One-phonon thermal diffuse scattering

Statement

Consider a harmonic crystal of N unit cells in equilibrium at temperature T. Write the scattering vector as Q = G + q, with G a reciprocal lattice vector and q ≠ 0 in the first Brillouin zone. In the kinematic approximation the one-phonon intensity, summed over energy transfers, is

I₁(Q) = N Σ_j σ_qj |F_j(Q)|²,   (1)

σ_qj = (ħ/2ω_qj) coth(ħω_qj/2k_BT),   (2)

F_j(Q) = Σ_κ (f_κ/√m_κ) exp(−W_κ) [Q·e_κ*(qj)] exp(iG·r_κ).   (3)

Here j labels the phonon branches, of angular frequency ω_qj and eigenvector components e_κ(qj). Atom κ of the cell has position r_κ, mass m_κ and scattering amplitude f_κ at the given Q. The star denotes complex conjugation, and the dot product contains no further conjugation. The Debye–Waller exponent is

W_κ = (1/(2Nm_κ)) Σ_q′j σ_q′j |Q·e_κ(q′j)|².   (4)

For one atom of mass M per cell and ħω_qj ≪ k_BT, the result reduces to

I₁(Q) = N |f|² exp(−2W) k_BT Σ_j (Q·e_qj)²/(Mω_qj²).   (5)

Conventions and premises

A site s = (l, κ) has the mean position x_s = R_l + r_κ, where R_l is a lattice vector, and the displacement u_s. The scattering vector is the incident minus the outgoing wave vector, so that ħQ is the momentum given to the crystal, and exp(iG·R_l) = 1. The amplitude operator and the intensity are

A(Q) = Σ_s f_s exp[iQ·(x_s + u_s)],   I(Q) = ⟨A†A⟩,   (6)

where the brackets denote the thermal average. For neutrons f is the coherent scattering length and for electrons the atomic Born amplitude, and I is then a differential cross section. For X-rays f is the atomic form factor, and I is in units of the differential Thomson cross section of one electron. Each atom carries its amplitude rigidly. The energy transfers are taken to be so small against the incident energy that Q and the outgoing wave number are the same for all of them.

The crystal is three-dimensional and has periodic boundary conditions, with q and Q on the corresponding grid. Its potential energy is ½ Σ_ss′ u_s·Φ_ss′ u_s′, with real, symmetric force constants. The centre of mass is held fixed, which removes the three uniform translations from all mode sums. The remaining frequencies are positive, and the acoustic ones are linear in |q| near the zone centre, so that W_κ stays finite as N grows.

The eigenvectors belong to the Hermitian dynamical matrix

D_κκ′(q) = (m_κ m_κ′)^(−1/2) Σ_l′ Φ_ss′ exp[iq·(x_s′ − x_s)],   (7)

where s′ = (l′, κ′). Its eigenvalues are ω_qj², and Σ_κ |e_κ|² = 1. With λ standing for a wave vector and a branch, the patterns

ψ_λ(s) = N^(−1/2) e_κ(qj) exp(iq·x_s)   (8)

are orthonormal. Because Φ is real, they can be chosen so that the mode (−q, j) has the conjugate pattern and the same frequency as (q, j). Where −q is equivalent to q, the patterns are chosen real.

The phase in (3) is tied to the use of the full position x_s in (7). If the dynamical matrix is built with the cell vectors R_l alone, its eigenvectors are ε_κ = e_κ exp(iq·r_κ), and in (3) one substitutes

e_κ* exp(iG·r_κ) = ε_κ* exp(iQ·r_κ).   (9)

Both derivations end with the same lattice sum. For a mode λ = (q′, j), define

B_λ = Σ_s (f_s/√m_s) exp(−W_s) exp(iQ·x_s) Q·ψ_λ*(s).

The sum over cells is Σ_l exp[i(Q − q′)·R_l], which equals N if Q − q′ is a reciprocal lattice vector and vanishes otherwise. In the first case q′ = q, and the phase left within the cell is exp(iG·r_κ). Hence

B_λ = √N F_j(Q) for q′ = q,   B_λ = 0 otherwise.   (10)

First derivation: displacement correlations from linear response

This route averages the intensity over instantaneous configurations and obtains their statistics from the equations of motion.

Step 1. The Gaussian average. All displacements taken at one time commute, so (6) gives

I = Σ_ss′ f_s f_s′* exp[iQ·(x_s − x_s′)] ⟨exp[iQ·(u_s − u_s′)]⟩.

By Bloch's theorem on the thermal oscillator, the coordinates of a harmonic system in equilibrium have a Gaussian distribution of zero mean. Any real linear combination X of them therefore obeys ⟨exp(iX)⟩ = exp(−⟨X²⟩/2). Define

C_ss′ = ⟨(Q·u_s)(Q·u_s′)⟩,   W_s = C_ss/2.

For X = Q·(u_s − u_s′) one has ⟨X²⟩/2 = W_s + W_s′ − C_ss′, and thus

I = Σ_ss′ f_s f_s′* exp[iQ·(x_s − x_s′)] exp(−W_s − W_s′) exp(C_ss′).   (11)

Expand exp(C_ss′) = 1 + C_ss′ + C_ss′²/2 + … and keep the Debye–Waller factors whole. The first term gives the squared amplitude of the mean lattice, which vanishes unless Q = G and is the Bragg intensity. The term linear in C defines I₁ on this route.

Step 2. The response to a force. Apply forces P_s exp(−iωt). The equations of motion are linear, so the mean displacements obey

−m_s ω² u_s + Σ_s′ Φ_ss′ u_s′ = P_s.

Insert √m_s u_s = Σ_λ ψ_λ(s) y_λ and project on one pattern. Orthonormality gives

(ω_λ² − ω²) y_λ = Σ_s′ ψ_λ*(s′)·P_s′/√m_s′.

The causal susceptibility, defined by u_s = Σ_s′ χ_ss′ P_s′, is then the 3 × 3 matrix

χ_ss′(ω) = Σ_λ ψ_λ(s) ψ_λ(s′)† / {√(m_s m_s′) [ω_λ² − (ω + i0)²]}.   (12)

The numerators of conjugate modes add to a real matrix, so the imaginary part of χ comes from the denominators. For ω > 0,

Im 1/[ω_λ² − (ω + i0)²] = (π/2ω_λ) δ(ω − ω_λ).

Step 3. The fluctuations. In thermal equilibrium the fluctuation–dissipation theorem relates the equal-time covariance to this response:

⟨u_s u_s′ᵀ⟩ = (ħ/π) ∫₀^∞ coth(ħω/2k_BT) Im χ_ss′(ω) dω.

Each delta function contributes (ħ/2ω_λ) coth(ħω_λ/2k_BT), which is the σ_λ of (2). Contract both sides with Q. Since C is real, the conjugation may be placed on either pattern:

C_ss′ = Σ_λ σ_λ [Q·ψ_λ*(s)] [Q·ψ_λ(s′)]/√(m_s m_s′).   (13)

Setting s′ = s and using (8) gives (4).

Step 4. The lattice sum. Each term of (13) is a factor depending on s times its conjugate at s′. The double sum in the linear term of (11) therefore separates:

I₁ = Σ_λ σ_λ |B_λ|².

By (10) the modes at q′ = q survive, each with |B_λ|² = N|F_j|². This is (1).

Second derivation: transitions between phonon number states

This route adds the probabilities of individual scattering events and uses neither the Gaussian average nor the fluctuation–dissipation theorem.

Step 1. The transition sum. The stationary states |n⟩ are labelled by the occupation numbers n_λ of all modes. By Fermi's golden rule, the transition n → n′ contributes p_n |⟨n′|A|n⟩|² to the intensity, where p_n is the probability of the initial state. The sum over all n and n′ reproduces (6) by closure. On this route I₁ is defined as the part in which one occupation number changes by one and all the others stay the same.

In equilibrium the modes are independent. Each has the distribution (1 − z)zⁿ with z = exp(−ħω_λ/k_BT), so that

n̄_λ = z/(1 − z),   2n̄_λ + 1 = coth(ħω_λ/2k_BT).   (14)

Step 2. Factorisation over modes. In terms of ladder operators with [a_λ, a_μ†] = δ_λμ,

u_s = Σ_λ √(ħ/(2m_sω_λ)) [ψ_λ(s) a_λ + ψ_λ*(s) a_λ†].

Define γ_λs = √(ħ/(2m_sω_λ)) Q·ψ_λ*(s). Operators of different modes commute, and hence

exp(iQ·u_s) = Π_λ U_λs,   U_λs = exp[i(γ_λs a_λ† + γ_λs* a_λ)].

A matrix element of this product is a product of single-oscillator elements. Expand U and use a†|n⟩ = √(n + 1)|n + 1⟩ and a|n⟩ = √n|n − 1⟩:

⟨n|U|n⟩ = 1 − (n + ½)|γ|² + O(|γ|⁴),
⟨n + 1|U|n⟩ = iγ√(n + 1) + O(|γ|³),
⟨n − 1|U|n⟩ = iγ*√n + O(|γ|³).   (15)

After thermal averaging, the expansion parameter of mode λ is η_λ, the largest value of (2n̄_λ + 1)|γ_λs|² over the sites. It is proportional to coth(ħω_λ/2k_BT)/(Nω_λ), and so to 1/N at a fixed frequency. In a crystal enlarged at fixed shape the lowest acoustic frequency falls as N^(−1/3). For T > 0 this mode has ħω_λ ≪ k_BT at large N, so its η_λ is proportional to T/(Nω_λ²) and falls as N^(−1/3). At T = 0 its η_λ is proportional to 1/(Nω_λ) and falls as N^(−2/3). The largest parameter, η, thus tends to zero as N → ∞.

Step 3. The modes that do not change. The squared matrix element of A is a double sum over s and s′. In it, an unchanged mode μ supplies the product of two diagonal elements, whose thermal average is

1 − (n̄_μ + ½)(|γ_μs|² + |γ_μs′|²) + O(η_μ²).

Multiply these factors by adding their logarithms. The first-order terms add to −W_s − W_s′, with

W_s = Σ_μ (n̄_μ + ½)|γ_μs|².

By (14) and (8) this is the expression (4). The remainder is bounded by a constant times Σ_μ η_μ² ≤ η Σ_μ η_μ ≤ 2η Σ_κ W_κ, which tends to zero. Leaving the one changing mode out of the sum alters the exponent by at most η. In the limit, the unchanged modes together supply exp(−W_s − W_s′).

Step 4. The mode that changes. If a phonon is created in mode λ, (15) supplies the averaged factor (n̄_λ + 1)γ_λs γ_λs′*. The double sum separates, and the intensity of this process is

(n̄_λ + 1) |Σ_s f_s exp(−W_s) exp(iQ·x_s) γ_λs|² = (n̄_λ + 1)(ħ/2ω_λ)|B_λ|².

By (10) the created phonon has wave vector q, and the intensity is N(n̄_qj + 1)(ħ/2ω_qj)|F_j|².

If a phonon is absorbed, n̄ replaces n̄ + 1 and γ* replaces γ. Now γ* of the mode (−q, j) equals γ of the mode (q, j). The absorbed phonon therefore has wave vector −q and the same structure factor, and the intensity is N n̄_qj (ħ/2ω_qj)|F_j|².

Step 5. The sum over energy transfers. With E the energy given to the crystal, the two processes form the spectrum

dI₁/dE = N Σ_j (ħ/2ω_qj)|F_j|² [(n̄_qj + 1) δ(E − ħω_qj) + n̄_qj δ(E + ħω_qj)].   (16)

Integration over E gives the weight 2n̄_qj + 1, and (14) turns the result into (1).

What each route assumes

Both routes rest on the kinematic amplitude (6), on rigid atoms, on a periodic harmonic crystal with positive frequencies, and on a common Q for all energy transfers.

The first route uses thermal equilibrium twice, for the Gaussian distribution and for the fluctuation–dissipation theorem. It holds at finite N and needs no small displacement, because I₁ is defined as one term of a convergent series. It also gives a bound. The covariance matrix C is positive semidefinite, and by the Schur product theorem so is the matrix of the nth powers of its entries. Every term of the expansion of (11) is therefore non-negative, and I₁ is a lower bound on the total intensity at Q ≠ G. As the route works with equal-time averages, it assigns no energy transfer to I₁.

The second route needs stationary number states, independent occupations and the limit η → 0, in which no single mode carries a finite share of an atom's mean square displacement. In return it resolves the energy transfer. By (16), phonon absorption and creation have the intensity ratio n̄/(n̄ + 1) = exp(−ħω_qj/k_BT). At T = 0 absorption vanishes, while creation leaves σ_qj = ħ/2ω_qj.

The agreement of the two routes shows that, for N → ∞, the term linear in the displacement correlation is the intensity of the events that exchange one phonon.

High-temperature form

With x = ħω/2k_BT, equation (2) reads σ = (k_BT/ω²) x coth x. The expansion x coth x = 1 + Σ_n 2x²/(x² + n²π²), summed over n ≥ 1, together with Σ_n 1/n² = π²/6, gives

1 ≤ σω²/(k_BT) ≤ 1 + x²/3.   (17)

Thus σ tends to k_BT/ω² for small x. With one atom per cell, placed at the origin, the phase factor in (3) is 1. Every site is then a centre of inversion, so D(q) is real and the eigenvectors can be chosen real. Equation (1) becomes (5).

Example: a model of the R-point soft mode of SrTiO₃

Take a cubic perovskite cell with a = 3.905 Å, the compiled room-temperature value for SrTiO₃ (Zhang 2017), held fixed at all temperatures. Put Ti at the origin, Sr at the body centre, and three oxygen atoms of mass m = 16 amu at r_κ = (a/2)n_κ, where n₁, n₂, n₃ are the unit vectors of the cube axes. The R point is q_R = (2π/a)(½, ½, ½).

At each temperature the model is a harmonic crystal with its own force constants. Its three soft modes at R are assumed to be degenerate rotations of the oxygen octahedra about the cube axes, alternating in sign from cell to cell, with Sr and Ti at rest. The three oxygen atoms are assigned a common amplitude f_O and a common isotropic exponent W_O. For rotation about n_j, the normalised eigenvector in the cell convention of (9) is

ε_κ(j) = (n_j × n_κ)/√2.

At Q = (2π/a)(h₁, h₂, h₃), with each h half an odd integer, the phase in (9) is exp(iπh_κ) = i s_κ, where s_κ = sin πh_κ = ±1. Rotation about n₃ has ε₁ = n₂/√2, ε₂ = −n₁/√2 and ε₃ = 0, so

F₃ = i f_O exp(−W_O) (2π/a) (h₂s₁ − h₁s₂)/√(2m).

Put t_κ = h_κ s_κ. Then (h₂s₁ − h₁s₂)² = (t₁ − t₂)², and the other two rotations follow by cyclic permutation. Let J be the contribution of the three soft branches to I₁, divided by N|f_O|² exp(−2W_O). Equation (1) gives

J = (2π/a)² Sσ/(2m),   S = (t₁ − t₂)² + (t₂ − t₃)² + (t₃ − t₁)².   (18)

Since t_κ is even in h_κ and |t_κ| = |h_κ|, S vanishes if and only if |h₁| = |h₂| = |h₃|. The rotations therefore contribute nothing at (1/2, 1/2, 1/2) or (3/2, 3/2, 3/2). At (3/2, 1/2, 1/2) one finds S = 8, and at (5/2, 3/2, 1/2) S = 24.

Let p be the offset of Q from such a point. Around it, hold the structure factors at their R-point values and assume for all three branches

ω² = ω_R² + v²p²,   ω_R² = ω_s² (T − T₀)/T₀,   T > T₀.

The assumed parameters are T₀ = 105 K, ħω_s = 4 meV and v = 3000 m/s. In the high-temperature form, (18) becomes a Lorentzian:

J(p) = J_cl/(1 + ξ²p²),   J_cl = (2π/a)² S k_BT/(2mω_R²),   ξ = v/ω_R.   (19)

Its height is proportional to T/(T − T₀), and its half width at half maximum, 1/ξ, is proportional to √(T − T₀). The table gives the model's values at (3/2, 1/2, 1/2), with J from (18) at p = 0.

T (K) | ħω_R (meV) | J | J_cl | ξ (Å)
110 | 0.873 | 33.68 | 33.66 | 22.6
130 | 1.95 | 7.976 | 7.956 | 10.1
200 | 3.80 | 3.234 | 3.221 | 5.19
300 | 5.45 | 2.363 | 2.354 | 3.62

At p = 0 the parameter x is proportional to √(T − T₀)/T. It is largest at T = 2T₀, where it equals ħω_s/(4k_BT₀) = 0.111. By (17), the model's peak intensity J exceeds J_cl by no more than 0.41 percent at any temperature above T₀.

The high-temperature form (19) is plotted below on a logarithmic scale against the offset p from (3/2, 1/2, 1/2), at the four temperatures of the table and with T₀, ω_s and v held fixed. On cooling towards T₀ the peak grows and narrows, while its far wings fall. All curves cross at |p| = ω_s/v = 0.203 Å⁻¹, where ω² = ω_s²T/T₀ and the temperature cancels from k_BT/ω².

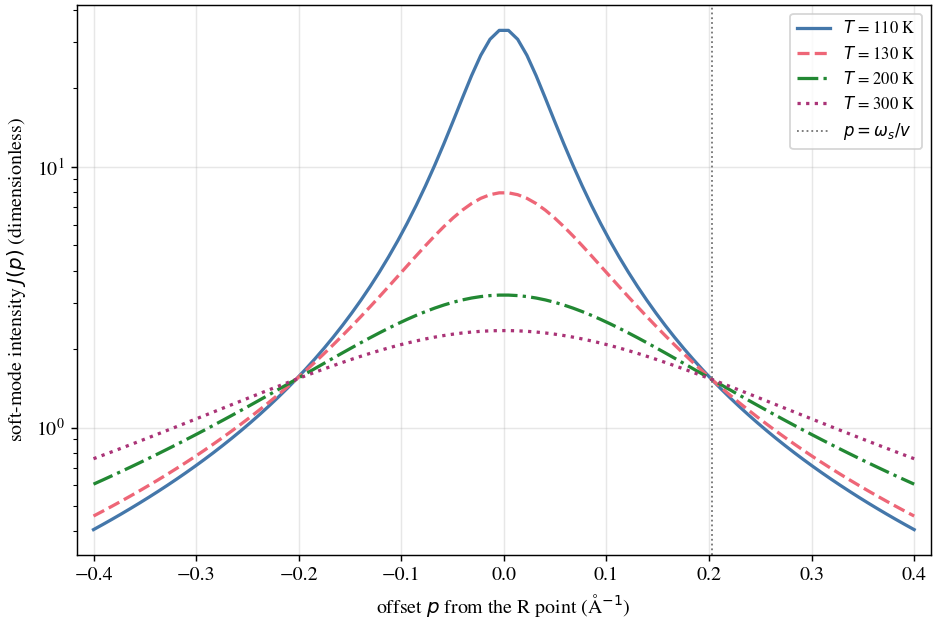

